# Lupis–Elliott relations among second-order interaction coefficients

## Statement

In a single-phase solution at fixed temperature and pressure, let $x_i$ be the mole fractions of the solutes. The solvent is referred to its pure liquid, and each solute to a fixed standard state. The activity coefficients of the solutes are expanded about the pure solvent:

$$\ln\gamma_i=\ln\gamma_i^0+\sum_j\varepsilon_i^j x_j+\sum_j\rho_i^j x_j^2+\sum_{j<k}\rho_i^{jk}x_jx_k+O(x^3).\tag{1}$$

The sums run over solutes, including $i$ itself, and $\rho_i^{jk}=\rho_i^{kj}$. Then $\varepsilon_i^j=\varepsilon_j^i$, and for two different solutes $i,j$

$$\rho_i^{ij}+\varepsilon_i^j=2\rho_j^i+\varepsilon_i^i .\tag{2}$$

For three different solutes $i,j,k$

$$\rho_i^{jk}+\varepsilon_j^k=\rho_j^{ik}+\varepsilon_i^k=\rho_k^{ij}+\varepsilon_i^j .\tag{3}$$

## Question

A model solder melt has tin as solvent and copper, silver and bismuth as solutes, with $x_{Cu}=$ 0.02, $x_{Ag}=$ 0.04 and $x_{Bi}=$ 0.05. How does $\gamma_{Cu}$, taken from (1) through second order, respond to each of these changes?

- **(a)** $\varepsilon_{Cu}^{Cu}$ is raised by $\delta=$ 2.
- **(b)** $\varepsilon_{Cu}^{Ag}$, which equals $\varepsilon_{Ag}^{Cu}$, is raised by $\delta$.
- **(c)** $\rho_{Ag}^{Cu}$, a coefficient of silver, is raised by $\delta$.
- **(d)** $\varepsilon_{Ag}^{Bi}$, which does not refer to copper, is raised by $\delta$.
- **(e)** The coefficients stay as they are, and $x_{Ag}$ is raised by $\Delta=$ 0.02 at the expense of tin.

A change of one coefficient has a definite effect once the quantities held fixed are named. Here they are the other members of the following set: all $\ln\gamma_i^0$ and $\varepsilon_i^j$, together with

$$\rho_{Cu}^{Cu},\quad \rho_{Cu}^{Ag},\quad \rho_{Cu}^{Bi},\quad \rho_{Ag}^{Cu},\quad \rho_{Bi}^{Cu},\quad \rho_{Ag}^{CuBi}.$$

The cross coefficients of copper follow from (2) and (3):

$$\begin{aligned}
\rho_{Cu}^{CuAg}&=2\rho_{Ag}^{Cu}+\varepsilon_{Cu}^{Cu}-\varepsilon_{Cu}^{Ag},\\
\rho_{Cu}^{CuBi}&=2\rho_{Bi}^{Cu}+\varepsilon_{Cu}^{Cu}-\varepsilon_{Cu}^{Bi},\\
\rho_{Cu}^{AgBi}&=\rho_{Ag}^{CuBi}+\varepsilon_{Cu}^{Bi}-\varepsilon_{Ag}^{Bi}.
\end{aligned}\tag{4}$$

Changes (a) to (d) need no values of the coefficients. For (e) the model uses these assumed values:

| Coefficient | Assumed value |
|---|---|
| $\varepsilon_{Cu}^{Cu}$ | 4 |
| $\varepsilon_{Cu}^{Ag}$ | −3 |
| $\varepsilon_{Cu}^{Bi}$ | 2 |
| $\varepsilon_{Ag}^{Bi}$ | −1 |
| $\rho_{Cu}^{Ag}$ | 2 |
| $\rho_{Ag}^{Cu}$ | 1 |
| $\rho_{Ag}^{CuBi}$ | 2 |

## Answer by reasoning

**(a) Up, by more than the linear term.** The linear term contributes $\delta x_{Cu}$. By (4), two cross coefficients, $\rho_{Cu}^{CuAg}$ and $\rho_{Cu}^{CuBi}$, also rise by $\delta$, so they add to the increase.

**(b) Up, by less than the linear term.** The linear term contributes $\delta x_{Ag}$, but $\rho_{Cu}^{CuAg}$ falls by $\delta$. The resulting loss is the fraction $x_{Cu}$ of the gain, so the sign stays positive.

**(c) Up, in second order.** No linear term of copper changes. The coefficient $\rho_{Cu}^{CuAg}$ rises by $2\delta$, so the effect is proportional to the product $x_{Cu}x_{Ag}$.

**(d) Down, in second order.** The changed coefficient describes silver and bismuth, yet (3) ties it to copper. With $\rho_{Ag}^{CuBi}$ held fixed, $\rho_{Cu}^{AgBi}$ must fall by $\delta$.

**(e) Down, by less than the linear term.** The linear coefficient $\varepsilon_{Cu}^{Ag}$ is negative. The coefficients $\rho_{Cu}^{Ag}$, $\rho_{Cu}^{CuAg}$ and $\rho_{Cu}^{AgBi}$ are positive, so the second-order terms oppose the decrease. The calculation below shows that they do not reverse it.

## Answer by calculation

Inserting (4) into (1) and subtracting the initial value of $\ln\gamma_{Cu}$ gives, for the first four changes,

$$\begin{aligned}
\text{(a)}\quad \Delta\ln\gamma_{Cu}&=\delta x_{Cu}(1+x_{Ag}+x_{Bi}),\\
\text{(b)}\quad \Delta\ln\gamma_{Cu}&=\delta x_{Ag}(1-x_{Cu}),\\
\text{(c)}\quad \Delta\ln\gamma_{Cu}&=2\delta x_{Cu}x_{Ag},\\
\text{(d)}\quad \Delta\ln\gamma_{Cu}&=-\delta x_{Ag}x_{Bi}.
\end{aligned}$$

For (e), the square term changes by $\rho_{Cu}^{Ag}[(x_{Ag}+\Delta)^2-x_{Ag}^2]$. Hence

$$\Delta\ln\gamma_{Cu}=\Delta\left[\varepsilon_{Cu}^{Ag}+\rho_{Cu}^{Ag}(2x_{Ag}+\Delta)+\rho_{Cu}^{CuAg}x_{Cu}+\rho_{Cu}^{AgBi}x_{Bi}\right].$$

Here $x_{Ag}$ is the initial mole fraction. From (4), $\rho_{Cu}^{CuAg}=$ 9.00 and $\rho_{Cu}^{AgBi}=$ 5.00. The three second-order terms in the bracket add up to 0.630, against the linear coefficient −3.

The relative change of the activity coefficient is $\exp(\Delta\ln\gamma_{Cu})-1$.

| Change | $\Delta\ln\gamma_{Cu}$ | Change of $\gamma_{Cu}$ in % |
|---|---|---|
| (a) $\varepsilon_{Cu}^{Cu}$ raised | 0.0436 | 4.46 |
| (b) $\varepsilon_{Cu}^{Ag}$ raised | 0.0784 | 8.16 |
| (c) $\rho_{Ag}^{Cu}$ raised | 0.00320 | 0.321 |
| (d) $\varepsilon_{Ag}^{Bi}$ raised | −0.00400 | −0.399 |
| (e) silver added | −0.0474 | −4.63 |

The signs agree with the reasoning. In this model melt, changes (c) and (d) have smaller magnitudes than (a) and (b), since they enter through products of two mole fractions.

Changes (a) and (b), which act in first order, are compared with the second-order changes (c) and (d) as the melt is diluted with tin. The plot shows the magnitude of $\Delta\ln\gamma_{Cu}$ when the mole fractions of all three solutes are multiplied by a common factor $s$, with $\delta=$ 2 held fixed and $s=1$ for the melt of the question. Toward smaller $s$ the curves of (c) and (d) fall more steeply, so the gap to (a) and (b) widens.

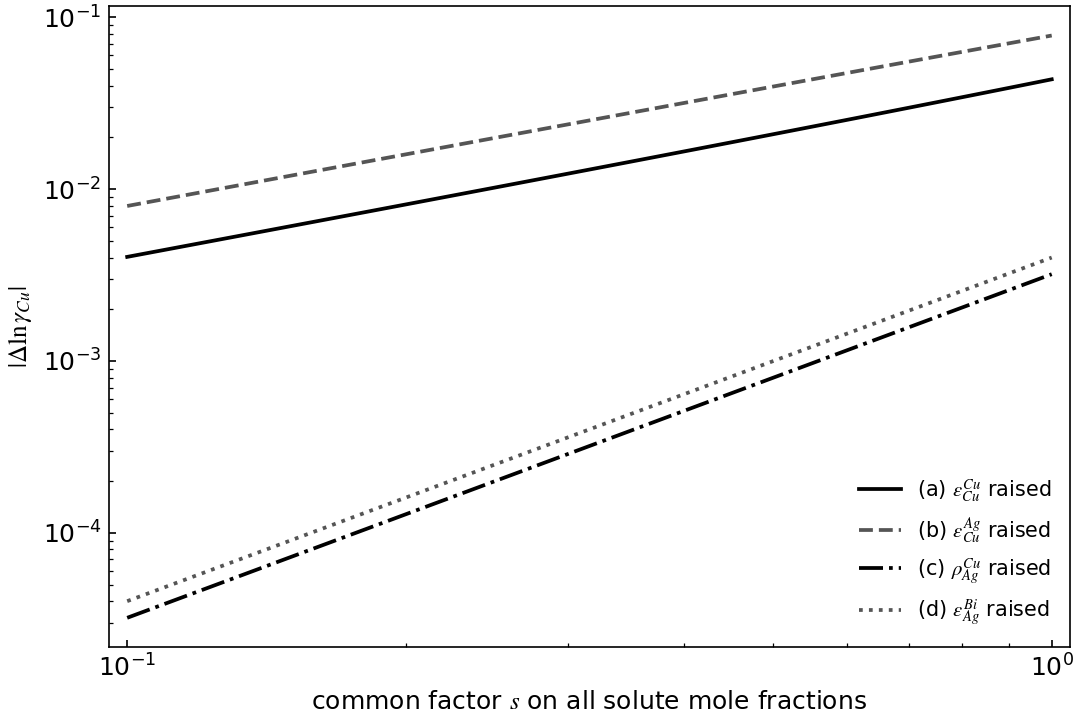

For (e), the linear term alone would give −0.0600 instead of −0.0474.

## Proof

Let $n$ be the total amount of substance and write the excess Gibbs energy as $G^{ex}=nRT\,g(x)$, where $x$ denotes the solute mole fractions $x_k=n_k/n$. Assume that $g$ has continuous derivatives through fourth order near the pure solvent. The chosen solvent reference gives $g(0)=0$.

**Step 1: activity coefficient from $g$.** By definition, $\ln\gamma_i=\partial(ng)/\partial n_i$ at fixed temperature, pressure and other amounts. Since $\partial x_k/\partial n_i=(\delta_{ik}-x_k)/n$, with $\delta_{ik}$ the Kronecker symbol,

$$\ln\gamma_i=g+\frac{\partial g}{\partial x_i}-\sum_k x_k\frac{\partial g}{\partial x_k}.\tag{5}$$

**Step 2: expansion of $g$.** Taylor's theorem gives

$$g=\sum_i a_ix_i+\frac12\sum_{i,j}b_{ij}x_ix_j+\frac16\sum_{i,j,k}c_{ijk}x_ix_jx_k+O(x^4).$$

As partial derivatives at $x=0$, the $b_{ij}$ and $c_{ijk}$ are unchanged by any permutation of their indices.

**Step 3: insertion.** The operator $\sum_k x_k\,\partial/\partial x_k$ multiplies a term of degree $m$ by $m$. In $g-\sum_k x_k\,\partial g/\partial x_k$ the linear terms therefore cancel, the quadratic terms change sign, and the cubic terms lie beyond second order. Equation (5) becomes

$$\ln\gamma_i=a_i+\sum_jb_{ij}x_j+\frac12\sum_{j,k}(c_{ijk}-b_{jk})x_jx_k+O(x^3).$$

**Step 4: comparison with (1).** A product $x_jx_k$ with $j\ne k$ occurs twice in the double sum, and a square occurs once. Thus $\ln\gamma_i^0=a_i$ and

$$\varepsilon_i^j=b_{ij},\qquad \rho_i^j=\tfrac12(c_{ijj}-b_{jj}),\qquad \rho_i^{jk}=c_{ijk}-b_{jk}\quad(j\ne k).$$

The symmetry of $b_{ij}$ gives $\varepsilon_i^j=\varepsilon_j^i$. Next,

$$\rho_i^{ij}+\varepsilon_i^j=c_{iij}=c_{jii}=2\rho_j^i+\varepsilon_i^i,$$

which is (2). For three different solutes, $\rho_i^{jk}+\varepsilon_j^k=c_{ijk}$, and the symmetry of $c_{ijk}$ gives (3).

**Step 5: independence of the chosen set.** The $a_i$, $b_{ij}$ and $c_{ijk}$ can be prescribed freely, apart from their permutation symmetry, because the cubic polynomial they define is a possible $g$. The $\ln\gamma_i^0$ and $\varepsilon_i^j$ fix all $a_i$ and $b_{ij}$. The six second-order coefficients held in the question then correspond one to one to the six different $c_{ijk}$ that carry at least one copper index. Each member of the set can therefore be changed while the others stay fixed. $\blacksquare$